Near a corner $K$ of the Brillouin zone, the bands of a honeycomb lattice are often replaced by a massive Dirac cone, whose gap between filled and empty states is

$$\Delta_D = 2\sqrt{M^2+v^2q^2}.$$

Here $q$ is the distance from $K$, $v$ the slope of the cone and $M$ half the gap at $K$. The map compares this formula with the full gap of a tight-binding model, the Kane–Mele model without Rashba coupling. Its parameters are round numbers, not fitted to a material. In units of the hopping $t$ and the lattice constant, $v=0.866$ and $M=0.059$. Purple means that the formula gives too large a gap, orange too small a gap.

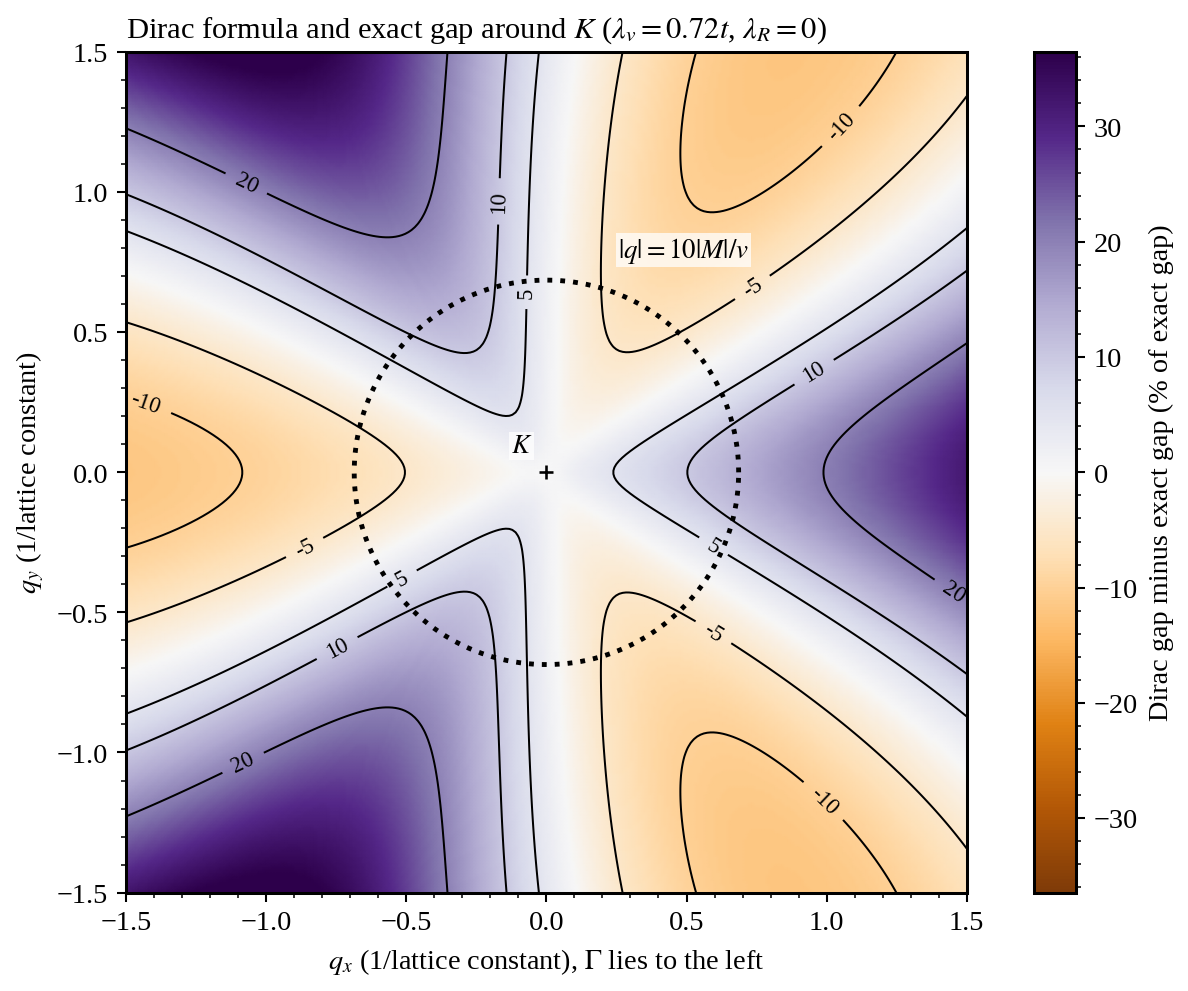

**The task**

1. Three kinds of error could spoil the formula. Which one dominates here?
   - **A.** The slope $v$ is slightly wrong.
   - **B.** A correction is missing that is the same in all directions and grows as $q^2$.
   - **C.** The cone is warped: a correction is missing that depends on direction.
2. The zone centre $\Gamma$ lies to the left. What lies in the directions of the three purple lobes?

**The line of reasoning**

*Walk around $K$.* Follow the dotted circle once and count the changes of colour. Errors A and B would give one colour all the way round, with contours closing into rings about $K$. The map has sectors of alternating sign instead, and it repeats after a third of a turn. The simplest function that does this is $\cos 3\varphi$, with $\varphi$ measured from the $q_x$ axis. The answer to the first question is C, known as trigonal warping.

*Name the directions.* Three equivalent $\Gamma$ points surround $K$, and the orange lobes point at them. The purple lobes run along the zone edges, towards the edge midpoints and, beyond them, the opposite valleys. At an edge midpoint the hopping energy has a saddle and reaches only $1t$, whereas a straight cone would have climbed to $0.866\times2.09=1.81t$. The bands bend below the cone on the way there, so the formula overshoots.

Towards $\Gamma$ they first bend above it. That cannot last: at $\Gamma$ the hopping energy is $3t$, and the cone would give $0.866\times4.19=3.63t$. The orange must therefore turn purple somewhere beyond the left edge of the map. The colours near $K$ record the local curvature of the bands, not the error at the end of the path.

*Weigh the warping.* Go right from $K$ along $q_y=0$ to the contour labelled 10, at $q\approx0.50$. Now go the same distance to the left of $K$. You land almost exactly on another contour; read its label, with its sign. Half the difference of the two labels is the part of the error that changes sign with direction, and half their sum is the part that doesn't:

- direction-dependent part: about 7.5%
- common part: about 2.5%

The first number can be checked against the lattice. Along this line the hopping energy, in units of $t$, expands as

$$\frac{\sqrt3}{2}\,q_x-\frac{q_x^2}{8}+\dots$$

for $q_x>0$. The second term is a fraction $q_x/(4\sqrt3)=0.144\,q_x$ of the first, or 7.2% at $q_x=0.50$. The warping accounts for the direction-dependent part within reading accuracy.

The common part also leaves a trace elsewhere. Pure $\cos3\varphi$ would put a white line exactly on the vertical through $K$. Near the top of the map, the white band has moved off that vertical into the orange side. Both higher terms in the hopping and a mass that varies with $q$ can do this, and the map alone does not separate them.

**Where the formula is good enough**

The worst directions set the range, so look for the point where each purple contour comes closest to $K$:

| Error allowed in every direction | Largest $q$ (1/lattice constant) | Share of the way to an edge midpoint |
|---|---:|---:|
| 5% | about 0.24 | about 1/9 |
| 10% | about 0.50 | about 1/4 |

The second limit can be turned into an energy. At $q=0.50$ the formula gives

$$2\sqrt{0.059^2+0.433^2}\,t=0.87t.$$

Towards an edge midpoint this is 10% too large, so the full gap there is about $0.79t$. The gap at $K$ is $0.12t$. The simple formula thus serves, to 10%, until the gap has grown to between six and seven times its smallest value.

The dotted circle shows what does *not* set this limit. Its radius is ten times $|M|/v$, the distance at which slope and mass contribute equally. Inside it lies 90% of the Berry flux of an ideal Dirac cone, yet it cuts through all three purple lobes beyond their 10% contours. Halve $M$ and the circle shrinks to half its radius, while the warping term $q/(4\sqrt3)$ stays as it is, because it contains no mass. The mass decides where the cone is rounded; the lattice decides where it stops being a cone.

For a quantity averaged over all directions around $K$, the leading warping term cancels. At $q=0.50$ an error of only a few per cent in the mean gap then remains.